# Knudsen diffusion of diethylzinc in porous carbon: limits, scaling and the factor of three

A precursor molecule in a nanometre pore collides with walls. For long, straight, non-intersecting cylindrical pores with isotropic directions, this gives

$$D_{\rm eff}=\frac{\varepsilon}{3}\,\frac{2v}{3}\,\frac{\langle r^3\rangle}{\langle r^2\rangle},\qquad v=\sqrt{\frac{8k_BT}{\pi m}} .$$

Here $\varepsilon$ is the porosity, $v$ the mean molecular speed and $m$ the molecular mass. The sections below derive the law and then vary one parameter at a time.

## Conventions and premises

- $D_{\rm eff}$ relates the molecular flux per total area of the body, solid included, to the gradient of the gas density $n$ in the pores: $J=-D_{\rm eff}\,dn/dx$.
- $\langle\cdot\rangle$ averages over pore radii, each radius weighted by its share of the total pore length. Directions are isotropic with the same weighting and independent of radius.
- The temperature is uniform. Walls re-emit molecules diffusely, with the cosine law and the Maxwell distribution at $T$. Surface diffusion is absent, and in steady transport there is no net adsorption.

With pore length $L_V$ per volume, the porosity is $\varepsilon=\pi L_V\langle r^2\rangle$ and the wall area per volume is $S_V=2\pi L_V\langle r\rangle$.

## Derivation

**One pore.** Let the density vary along the axis as $n(z)=n_0+n'z$. A wall element receives molecules equally from both sides, so a linear profile balances arrival and emission in a long pore, far from its mouths.

Consider a point in the cross-section $z=0$. A molecule moving at angle $\theta$ to the axis left the wall at $z=-s\cot\theta$, where $s(\varphi)$ is the distance to the wall within the cross-sectional plane. The flux is

$$j=\frac{v}{4\pi}\int d\varphi\int_0^\pi \sin\theta\cos\theta\,(n_0-n's\cot\theta)\,d\theta=-\frac{v n'}{8}\int_0^{2\pi}s\,d\varphi .$$

The mean of $s$ over all points and directions in a disc follows from its chords at offset $p$, whose length is $2\sqrt{r^2-p^2}$:

$$\bar s=\frac{1}{\pi r^2}\int_{-r}^{r}2(r^2-p^2)\,dp=\frac{8r}{3\pi}.$$

Hence $j=-D_K n'$ with $D_K=2rv/3$.

**Many pores.** A straight pore at angle $\chi$ to $x$ connects two reservoirs. Its density is linear along the axis and therefore linear in $x$, with the same gradient in every pore. The gradient along the axis is $\cos\chi\,dn/dx$, and projecting the flux back onto $x$ gives a second factor $\cos\chi$. Summing over pore length,

$$D_{\rm eff}=L_V\left\langle \pi r^2\,\frac{2rv}{3}\right\rangle\langle\cos^2\chi\rangle ,\qquad \langle\cos^2\chi\rangle=\frac13 .$$

Replacing $L_V$ by $\varepsilon/(\pi\langle r^2\rangle)$ gives the stated law. In the convention $D_{\rm eff}=\varepsilon D_{\rm ref}/\tau$, the tortuosity factor is $\tau=3$ if $D_{\rm ref}=(2v/3)R_{32}$, with $R_{32}=\langle r^3\rangle/\langle r^2\rangle$.

## Dimensional analysis

In the collisionless limit, the gas supplies one quantity with the dimension of velocity, $\sqrt{k_BT/m}$, and the pores supply lengths. Therefore

$$\frac{D_{\rm eff}}{v\langle r\rangle}=\Phi(\varepsilon,\ \text{shape of the radius distribution},\ \text{orientation}).$$

At fixed porosity, scaling all radii by a factor scales $D_{\rm eff}$ by the same factor. At fixed geometry $D_{\rm eff}\propto T^{1/2}m^{-1/2}$, and a small temperature change gives $\delta D_{\rm eff}/D_{\rm eff}=\tfrac12\,\delta T/T$. The porosity enters linearly as long as the pores remain straight and non-intersecting.

Three further ratios appear when premises are relaxed: $D_K/D_m$ for gas collisions, with $D_m$ the molecular diffusivity; $r/H$ for a body of thickness $H$; and $b/r$ for a film or molecule that narrows the pore by $b$.

## Model system

The model is diethylzinc, mass 123.504 amu, at 420 K and a partial pressure of 10 Pa. It is dilute in nitrogen, molecular mass 28.014 amu, at a total pressure of 1000 Pa.

The porous carbon is a model body with these assumed parameters: porosity 0.5, thickness 0.02 mm, and log-normal radii with median $r_g=$ 10 nm and logarithmic standard deviation $\sigma=$ 0.4. For this distribution $\langle r^k\rangle=r_g^k e^{k^2\sigma^2/2}$, so $R_{32}=r_ge^{5\sigma^2/2}$.

| Quantity | Model value |
|---|---|
| Mean speed $v$ | 268 m/s |
| Mean radius $\langle r\rangle$ | 10.8 nm |
| Transport radius $R_{32}$ | 14.9 nm |
| $D_{\rm ref}=2vR_{32}/3$ | 2.67 × 10⁻⁶ m²/s |
| $D_{\rm eff}$ | 4.45 × 10⁻⁷ m²/s |

## Width of the radius distribution

Write $r=\langle r\rangle(1+\delta)$ with $\langle\delta\rangle=0$ and $s_r^2=\langle\delta^2\rangle$. Then

$$\frac{R_{32}}{\langle r\rangle}=\frac{1+3s_r^2+\langle\delta^3\rangle}{1+s_r^2}=1+2s_r^2+O(s_r^3)$$

for a narrow distribution of fixed shape. For log-normal radii, $1+s_r^2=e^{\sigma^2}$ and

$$\frac{R_{32}}{\langle r\rangle}=(1+s_r^2)^2 .$$

The narrow limit is 1, the broad limit grows as $s_r^4$, and these two asymptotes cross at $s_r=1$.

The tortuosity factor for Knudsen diffusion depends on the reference radius. Two other choices change the number without changing the pores:

- With $\langle r\rangle$ as reference, $\tau=3\langle r\rangle/R_{32}=3e^{-2\sigma^2}$, which is 2.18 here.
- With the radius $2\varepsilon/S_V=\langle r^2\rangle/\langle r\rangle$, obtained from porosity and wall area, $\tau=3\langle r^2\rangle^2/(\langle r\rangle\langle r^3\rangle)=3e^{-\sigma^2}$, which is 2.56 here.

## Orientation

For a general distribution of directions define $\eta=(3\langle\cos^2\chi\rangle-1)/2$. The same derivation then gives

$$\tau=\frac{1}{\langle\cos^2\chi\rangle}=\frac{3}{1+2\eta}.$$

Near isotropy $\tau\simeq3(1-2\eta)$. Near perfect alignment with $x$, $\tau\simeq1+\langle\chi^2\rangle$, where $\chi$ is measured from the nearer axis direction. As the pores turn perpendicular to $x$, $\eta\to-1/2$ and $\tau$ diverges.

## Gas pressure: from wall collisions to gas collisions

Let the precursor be dilute in a carrier at uniform total pressure $p$ and zero mean velocity. Take as a premise that wall drag and carrier drag add:

$$\frac1{D(r)}=\frac1{D_K(r)}+\frac1{D_m}.$$

The pore average becomes $D_{\rm eff}=(\varepsilon/3)\langle r^2D(r)\rangle/\langle r^2\rangle$. Expanding on either side gives

$$D_{\rm eff}\simeq\frac{\varepsilon}{3}\frac{2v}{3}R_{32}\left[1-\frac{2v}{3D_m}\frac{\langle r^4\rangle}{\langle r^3\rangle}\right]\quad\text{(low pressure)},$$

$$D_{\rm eff}\simeq\frac{\varepsilon}{3}D_m\left[1-\frac{3D_m}{2v}\frac{\langle r\rangle}{\langle r^2\rangle}\right]\quad\text{(high pressure)}.$$

The orientation factor of three is the same in both limits. The radius dependence disappears from the leading high-pressure term.

To locate the crossover, use the first Chapman–Enskog approximation for hard spheres with collision diameter $d$ and reduced mass $\mu$:

$$D_m=\frac{3k_BT}{8pd^2}\sqrt{\frac{k_BT}{2\pi\mu}} .$$

The two leading terms meet where $D_m=2vR_{32}/3$. Inserting $v$ and solving for pressure,

$$p^*=\left(\frac38\right)^2\frac{k_BT}{d^2R_{32}}\sqrt{\frac{m}{\mu}} .$$

An assumed $d=$ 0.5 nm gives $D_m=$ 0.00136 m²/s at the process pressure and $p^*=$ 5.08 × 10⁵ Pa. The leading fractional reduction of $D_{\rm eff}$ at the process pressure is 0.00231. The model process therefore lies on the Knudsen side.

The plot below shows the pore-averaged $D_{\rm eff}$ against total pressure, together with its two leading terms, at 420 K for the model's porosity, radius distribution and collision diameter. The full average follows the constant Knudsen value at low pressure and bends towards the $1/p$ line at high pressure. At $p^*$, where the two leading terms cross, it has fallen to 0.48 of the Knudsen value.

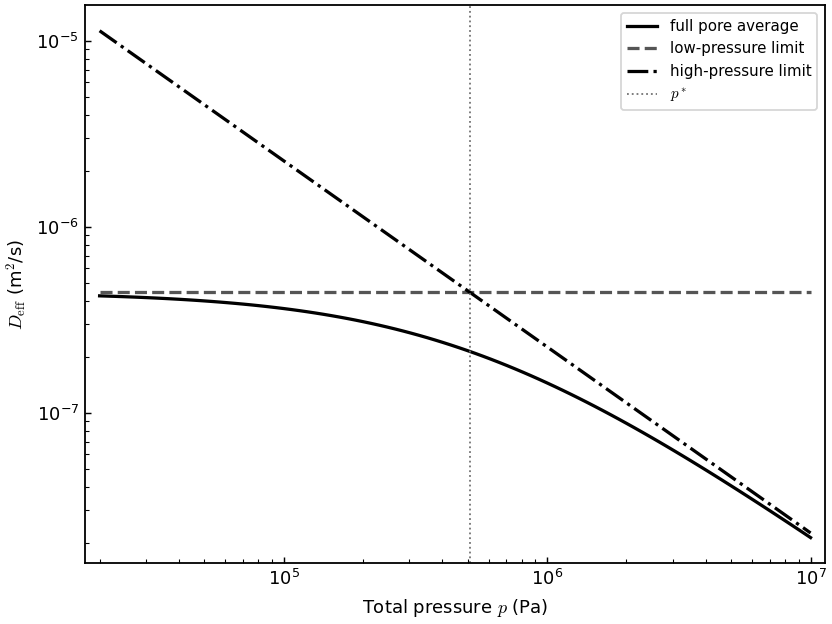

For a single radius let $y=D_K/D_m$. Since $y\propto pr/T$, the local scaling exponents follow by differentiating $D=D_K/(1+y)$:

| Varied quantity | Exponent of $D$ | $y\to0$ | $y\to\infty$ |
|---|---|---|---|
| $r$ | $1/(1+y)$ | $1$ | $0$ |
| $p$ | $-y/(1+y)$ | $0$ | $-1$ |
| $T$ at fixed $p$ | $1/2+y/(1+y)$ | $1/2$ | $3/2$ |

Each exponent is midway between its limits at $y=1$.

## Pore length

Return to collisionless gas and take one pore of length $\ell$ between reservoirs whose densities differ by $\Delta n$. Define the transmission probability $W$ by $j=Wv\Delta n/4$.

**Long pore.** The Knudsen law gives $W=8r/(3\ell)$. Its correction comes from molecules that arrive straight from a reservoir. At distance $z\gg r$ from a mouth, the linear profile with gradient magnitude $g=\Delta n/\ell$ would assign these molecules a density extrapolated beyond the mouth. The flux is smaller than this extrapolation by

$$\frac{vg}{4\pi}\int d\varphi\int_0^{s/z}\theta\left(\frac{s}{\theta}-z\right)d\theta=\frac{vg}{8\pi z}\int_0^{2\pi}s^2d\varphi=\frac{vgr^2}{4z}.$$

The last step uses $\int s^2d\varphi=2\pi r^2$, twice the disc area, from any point of the disc. Relative to $D_Kg$, the deficit is $3r/(8z)$.

Steady flux must be the same at every section, so the local gradient adjusts. Integrating the flux along the pore fixes the total density drop, apart from mouth jumps of order $rg$. Each of the two mouths contributes $(3r/8)\ln(\ell/r)$, and

$$W=\frac{8r}{3\ell}\left[1-\frac{3r}{4\ell}\ln\frac{\ell}{r}+O\!\left(\frac r\ell\right)\right].$$

**Short pore.** For $\ell\ll r$, a wall element beside the entrance sends half its molecules through that mouth. Reciprocity between the wall area $2\pi r\ell$ and the mouth area $\pi r^2$ makes the fraction of entering molecules that hit the wall $\ell/r$. Half of those leave on the far side, so $W\simeq1-\ell/(2r)$.

The leading terms $1$ and $8r/(3\ell)$ cross at $\ell^*=8r/3$. For the median model radius this is 26.7 nm.

**Isotropic pores in a slab.** Here $\ell=H/\cos\chi$. Weighting the long-pore correction by its flux, $r^3\cos^2\chi$, introduces $\langle\cos^3\chi\rangle/\langle\cos^2\chi\rangle=3/4$, with $\cos\chi$ taken positive. The logarithmic part of the fractional reduction is

$$\left(\frac34\right)^2\frac{R_{43}}{H}\ln\frac{H}{R_{43}},\qquad R_{43}=\frac{\langle r^4\rangle}{\langle r^3\rangle}.$$

It equals 0.00347 for the model slab. Changing the radius inside the logarithm affects the non-logarithmic term of order $R_{43}/H$.

## Molecular size and film growth

Treat the molecule as a hard sphere of radius $a$. Its centre reaches $r-a$ from the pore axis. A conformal film of thickness $h$ narrows this further, so the accessible radius is $r-b$ with $b=a+h$. If $\varepsilon$ and the averages still describe the uncoated body,

$$D_{\rm eff}(b)=\frac{\varepsilon}{3}\frac{2v}{3}\frac{\langle (r-b)^3\rangle_{r>b}}{\langle r^2\rangle},$$

where pores with $r\le b$ contribute zero. When $b$ is small and the blocked pores contribute beyond first order,

$$\frac{D_{\rm eff}(b)}{D_{\rm eff}(0)}\simeq1-\frac{3b}{R_{32}} .$$

For a single radius the ratio is $(1-b/r)^3$. It vanishes as the cube of the remaining gap and reaches one half at $b=(1-2^{-1/3})r$, which is 2.06 nm at the median radius.

Assume $a=$ 0.3 nm and a growth per cycle of 0.2 nm, independent of pore radius. After 10 cycles, $b=$ 2.30 nm. The full log-normal average gives a ratio of 0.615, while the first-order formula gives 0.537. The difference comes mainly from the positive quadratic term $3b^2\langle r\rangle/\langle r^3\rangle$, which contributes 0.0837.

## Dosing: where three becomes four

A self-limiting half-reaction consumes precursor at a moving front, which changes the orientation average. Assume an irreversible reaction at a sharp front, a constant mouth density $n_0$, and $\Gamma=$ 2 molecules/nm² bound at saturation. The pore radius is taken as unchanged during this dose, with $b=0$.

Let the front be at distance $\ell_f\gg r$ from the mouth. With a quasi-steady gas profile, arrival equals consumption:

$$\pi r^2\,\frac{2rv}{3}\frac{n_0}{\ell_f}=2\pi r\Gamma\frac{d\ell_f}{dt}
\quad\Rightarrow\quad
\ell_f=r\sqrt{\frac{2vn_0t}{3\Gamma}} .$$

The quasi-steady premise requires the gas stored in the pore to be small compared with the bound amount, $n_0r/(2\Gamma)\ll1$. At the median radius this ratio is 4.31 × 10⁻⁶. A pore of this radius perpendicular to the surface is coated through the full thickness after

$$t_H=\frac{3\Gamma H^2}{2vr_g^2n_0},$$

or 25.9 s in the model. Doubling the depth quadruples the time; doubling the radius divides it by four.

Now let the body be thick enough that no front reaches its far side. A surface of unit area intersects $L_V\cos\chi$ pores per direction, and $\langle\cos\chi\rangle=1/2$. The uptake per area is

$$M=L_V\langle\cos\chi\rangle\langle2\pi r\Gamma\ell_f\rangle=\varepsilon\sqrt{\frac{2vn_0\Gamma t}{3}} .$$

At fixed porosity, the radius distribution cancels.

Compare this with a homogeneous medium that has the same $D_{\rm eff}$ and $S_V$ but one common planar front. Its uptake is $M_{\rm hom}=\sqrt{2D_{\rm eff}n_0\Gamma S_Vt}$, so

$$\frac{M_{\rm hom}}{M}=\sqrt{\frac43\,\frac{\langle r\rangle\langle r^3\rangle}{\langle r^2\rangle^2}} .$$

For log-normal radii this is $\sqrt{4e^{\sigma^2}/3}$, or 1.25 in the model. Even for equal radii the ratio is $2/\sqrt3$. To reproduce the uptake of equal, non-intersecting pores, the homogeneous formula needs $\tau=4$: dosing depends on $\langle\cos\chi\rangle^2=1/4$, whereas steady diffusion depends on $\langle\cos^2\chi\rangle=1/3$. The factor of three therefore belongs to steady transport through these pores, and the factor of four to their sharp-front uptake.